# How bound anions limit proton blur in a dilute model photoresist

The model photoresist treated here stores its latent image as a pattern of dilute, fully dissociated acid. If the sulfonate anions are bound to the polymer and the protons are free to move, the protons cannot spread without separating charge. The resulting electric field pulls them back. For a weak sinusoidal acid pattern of wavenumber $q$, the proton pattern in equilibrium keeps the fraction

$$
r_\infty=\frac{1}{1+q^2L_D^2},\qquad L_D^2=\frac{\varepsilon k_BT}{e^2h_0}
$$

of its initial amplitude. The bake time does not appear. Two derivations follow, one from transport and one from free energy.

## Model and conventions

The model film is a fluorinated polymer of low permittivity with sulfonate groups fixed to its chains. The following conventions hold throughout.

- SI units are used, and $e>0$ is the elementary charge.
- $\varepsilon=\varepsilon_r\varepsilon_0$ is the uniform permittivity of the film.
- $h(x,t)$ and $a(x)$ are the number densities of free protons and of bound anions.
- $h_0$ is the mean of both densities, so the film is neutral as a whole.
- All quantities vary along $x$ alone, and no voltage is applied, so the electric field $E$ averages to zero over a period.

Exposure has left the anion pattern

$$
a(x)=h_0\,(1+m\cos qx),\qquad 0<m\ll1 .
$$

Each acid group supplies one proton and one anion, so $h=a$ at the start of the bake. Every proton is free: the model contains no neutral proton–sulfonate pairs, so $h_0$ is also the mean density of all acid groups. It also contains no other mobile ions and no reaction that consumes acid.

The retained factor $r$ is the amplitude of the proton modulation divided by that of the anion modulation. It starts at $r=1$, and a uniform proton density would have $r=0$.

## Derivation 1: follow the protons through the bake

This route writes down the proton current, finds the equation of motion for $r$, and lets the time grow.

**Step 1: the field.** Write the proton density to first order in $m$ as

$$
h(x,t)=h_0\,[1+m\,r(t)\cos qx].
$$

Gauss's law relates the field to the net charge:

$$
\varepsilon\frac{\partial E}{\partial x}=e(h-a)=e h_0m\,(r-1)\cos qx .
$$

Integration with zero mean field gives

$$
E=\frac{e h_0m\,(r-1)}{\varepsilon q}\sin qx .
$$

For $r<1$ the field just to the right of the acid maximum at $x=0$ is negative, and just to the left it is positive. It therefore drives protons back toward the maximum.

**Step 2: the current.** Protons diffuse with coefficient $D$ and drift with mobility $eD/(k_BT)$, the Einstein relation. Their number flux is

$$
J=-D\frac{\partial h}{\partial x}+\frac{eD}{k_BT}\,hE .
$$

The field is already of first order in $m$. To that order, $h$ in the drift term may be replaced by $h_0$. Inserting the density and the field gives

$$
J=D h_0m\left[q r+\frac{e^2h_0}{\varepsilon k_BT}\,\frac{r-1}{q}\right]\sin qx
=D h_0m\left[q r+\frac{r-1}{qL_D^2}\right]\sin qx .
$$

The combination $e^2h_0/(\varepsilon k_BT)$ is $1/L_D^2$, which defines the Debye length $L_D$ of the protons.

**Step 3: the rate equation.** Conservation of protons requires $\partial h/\partial t=-\partial J/\partial x$. Both sides are proportional to $h_0m\cos qx$, and dividing by this factor leaves

$$
\frac{dr}{dt}=-Dq^2r-\frac{D}{L_D^2}(r-1).
$$

The first term is ordinary diffusion, which erases the pattern. The second is the electrostatic restoring term, which pulls $r$ toward 1.

**Step 4: the solution.** Collect the terms in $r$:

$$
\frac{dr}{dt}=-\Gamma\,(r-r_\infty),\qquad
\Gamma=D\left(q^2+\frac1{L_D^2}\right),
$$

$$
r_\infty=\frac{1/L_D^2}{q^2+1/L_D^2}=\frac{1}{1+q^2L_D^2}.
$$

With $r(0)=1$ the solution is

$$
r(t)=r_\infty+(1-r_\infty)\,e^{-\Gamma t}.
$$

The second term is positive at every finite time, so $r(t)$ approaches $r_\infty$ from above and does not cross it. Setting $r=r_\infty$ in the bracket of Step 2 gives $J=0$. The final state is thus an equilibrium without current, in which diffusion and drift cancel at each point.

## Derivation 2: minimise the free energy

This route uses no current, no mobility and no time. It compares all proton profiles that have the period of the anion pattern and selects the one of lowest free energy.

**Step 1: the free energy.** Let angle brackets denote the average over one period. The free energy per volume at fixed temperature is

$$
f=k_BT\,\big\langle h\,[\ln(hv_0)-1]\big\rangle+\Big\langle\tfrac12\varepsilon E^2\Big\rangle ,
$$

where $v_0$ is a constant reference volume. The first term is the ideal free energy of the protons. The second is the field energy of a linear dielectric. The fixed anions add a constant, which does not affect the minimum.

Write $h=h_0(1+u)$. The number of protons is fixed, so $\langle u\rangle=0$.

**Step 2: the entropy cost.** The expansion

$$
(1+u)\ln(1+u)=u+\tfrac12u^2+O(u^3)
$$

and $\langle u\rangle=0$ show that a modulation raises the ideal term by $\tfrac12h_0k_BT\langle u^2\rangle$ to second order. Since the anion pattern has amplitude $m$, the response $u$ is taken proportional to $m$. The discarded terms are then of order $m^3$, while the retained terms are of order $m^2$.

No shape is imposed on $u$. A general profile with the given period and zero mean is

$$
u=\sum_{n\ge1}\left(b_n\cos nqx+c_n\sin nqx\right),
\qquad
\langle u^2\rangle=\tfrac12\sum_{n\ge1}(b_n^2+c_n^2).
$$

**Step 3: the field energy.** The charge density is $eh_0(u-m\cos qx)$. Gauss's law, integrated term by term with zero mean field, gives

$$
E=\frac{eh_0}{\varepsilon q}\sum_{n\ge1}\frac{(b_n-m\delta_{n1})\sin nqx-c_n\cos nqx}{n},
$$

where $\delta_{n1}$ is 1 for $n=1$ and 0 otherwise. Different harmonics are orthogonal over a period, and each squared sine or cosine averages to $1/2$. Therefore

$$
\Big\langle\tfrac12\varepsilon E^2\Big\rangle
=\frac{e^2h_0^2}{4\varepsilon q^2}\sum_{n\ge1}\frac{(b_n-m\delta_{n1})^2+c_n^2}{n^2}.
$$

**Step 4: the minimum.** Divide the sum of both contributions by $h_0k_BT$ and use $e^2h_0/(\varepsilon k_BT)=1/L_D^2$:

$$
\frac{\Delta f}{h_0k_BT}
=\frac14\sum_{n\ge1}(b_n^2+c_n^2)
+\frac{1}{4q^2L_D^2}\sum_{n\ge1}\frac{(b_n-m\delta_{n1})^2+c_n^2}{n^2}.
$$

Every $c_n$, and every $b_n$ with $n\ge2$, enters as a positive multiple of its own square. At the minimum all of these coefficients vanish. The remaining coefficient satisfies

$$
\frac{b_1}{2}+\frac{b_1-m}{2q^2L_D^2}=0 .
$$

Multiplying by $2q^2L_D^2$ gives $b_1(1+q^2L_D^2)=m$, and hence

$$
r_\infty=\frac{b_1}{m}=\frac{1}{1+q^2L_D^2}.
$$

The quadratic form has positive curvature in every coefficient, so this minimum is unique. The result expresses a compromise: entropy favours $b_1=0$, and the field energy favours $b_1=m$.

## What each route assumes

Both routes share these premises:

- The anions stay fixed, and all protons are free.
- No other ions move, and the acid is neither consumed nor created during the bake.
- The modulation is weak, and temperature and permittivity are uniform.
- Smooth densities replace the discrete charges, and the protons otherwise behave as an ideal solution.

The remaining premises differ.

| | Derivation 1: transport | Derivation 2: free energy |
|---|---|---|
| Law for the protons | Diffusion and drift, linked by the Einstein relation | Ideal entropy and dielectric field energy |
| Starting state | $h=a$ | Not needed |
| Diffusion coefficient | Constant $D>0$ | Not needed |
| Equilibrium | Derived as the limit of long time | Assumed to have been reached |
| Shape of the profile | One cosine, which solves the linear equation | Any profile with the given period |
| Additional result | The approach to the limit, $r(t)$ | Uniqueness of the minimum |

The transport route therefore proves that a longer bake cannot lower $r$ below $r_\infty$. The free-energy route shows that the limit does not depend on how the protons move.

## From the retained factor to a blur length

A normalised, symmetric blur kernel multiplies each cosine by a factor $r(q)$. Its variance is $\sigma^2=-d^2r/dq^2$ at $q=0$. For diffusion without a field the factor is $e^{-Dq^2t}$, and $\sigma^2=2Dt$ grows without bound.

With bound anions, expand the solution of Derivation 1 for small $q$:

$$
r(t)=1-q^2L_D^2\left(1-e^{-Dt/L_D^2}\right)+O(q^4).
$$

The variance is therefore

$$
\sigma^2(t)=2L_D^2\left(1-e^{-Dt/L_D^2}\right).
$$

For $Dt\ll L_D^2$ this reduces to $2Dt$. For long times it saturates at $2L_D^2$, so the blur length is limited to $\sqrt2\,L_D$. The limiting kernel is $e^{-|x|/L_D}/(2L_D)$, whose cosine transform is $1/(1+q^2L_D^2)$.

## Worked example

Take a bake at 380 K and a grating of pitch $P=$ 1000 nm, with $q=2\pi/P$. The model film has an assumed relative permittivity of 2.5, an assumed density of fully dissociated acid of 10¹⁴ cm⁻³ and an assumed proton diffusion coefficient of 10⁻¹¹ cm²/s. All results below belong to this dilute model.

**Debye length.** The definition gives $L_D=$ 213 nm. The blur length saturates at 301 nm.

**Retained factor.** For the chosen pitch, $qL_D=$ 1.34 and $r_\infty=$ 0.359. The time constant $1/\Gamma$ is 16.2 s. The next table compares the protons held by bound anions with hypothetical neutral particles of the same $D$, for which the field term is absent.

| Bake time (s) | $r(t)$ with bound anions | $e^{-Dq^2t}$ without field |
|---|---|---|
| 20 | 0.546 | 0.454 |
| 60 | 0.375 | 0.0936 |
| 200 | 0.359 | 3.72 × 10⁻⁴ |

The neutral pattern continues to fade, while the proton pattern settles at its limit.

Protons held by bound anions and neutral particles of the same $D$ lose modulation at the same initial rate, but only the proton curve levels off, at $r_\infty=$ 0.359. Both are plotted against bake time for a pitch of 1000 nm at 380 K, with $D=$ 10⁻¹¹ cm²/s, $\varepsilon_r=$ 2.5 and $h_0=$ 10¹⁴ cm⁻³.

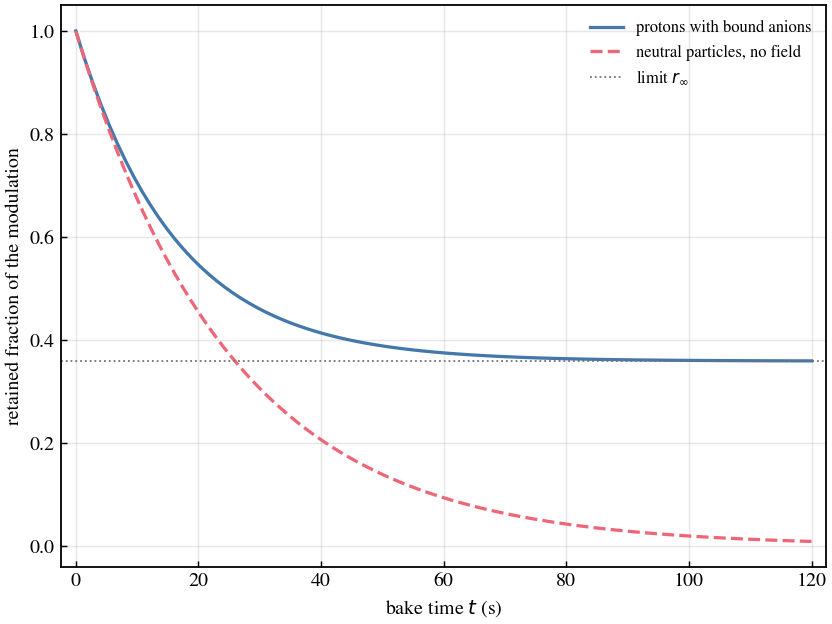

**Effect of pitch.** With the same film and temperature, the equilibrium limit is as follows.

| Pitch (nm) | $r_\infty$ |
|---|---|
| 500 | 0.123 |
| 1000 | 0.359 |
| 2000 | 0.691 |
| 4000 | 0.900 |

Half of the modulation survives when $qL_D=1$, which corresponds to a pitch of $2\pi L_D=$ 1340 nm.

**Density for a chosen retention.** Solving the result for $h_0$ gives

$$
h_0=\frac{\varepsilon k_BTq^2}{e^2}\,\frac{r_\infty}{1-r_\infty}.
$$

To retain half of the modulation at a pitch of 1000 nm, the model needs 1.79 × 10¹⁴ free protons per cm³.

**Check of the smooth-density premise.** Two elementary charges have a Coulomb energy equal to $k_BT$ at the separation

$$
l_B=\frac{e^2}{4\pi\varepsilon k_BT},\qquad\text{so that}\qquad L_D^2=\frac{1}{4\pi l_Bh_0}.
$$

The smooth-density premise is applied here in the form $l_B\ll L_D$: the interaction of two charges one Debye length apart is then small compared with $k_BT$. In the example $l_B=$ 17.6 nm and $l_B/L_D=$ 0.0827.

The two lengths become equal at $h_0=1/(4\pi l_B^3)$, which is 1.46 × 10¹⁶ cm⁻³ for this film. Since all acid is dissociated in the model, the condition $l_B\ll L_D$ requires a total acid density far below this value. At an acid density of 10¹⁹ cm⁻³ the same formulas give $l_B/L_D=$ 26.2. The condition is then violated, and the model does not describe a film with that much acid. Because $l_B\propto1/\varepsilon$, the density ceiling scales as $\varepsilon^3$ at fixed temperature. Halving the permittivity lowers it by a factor of 8.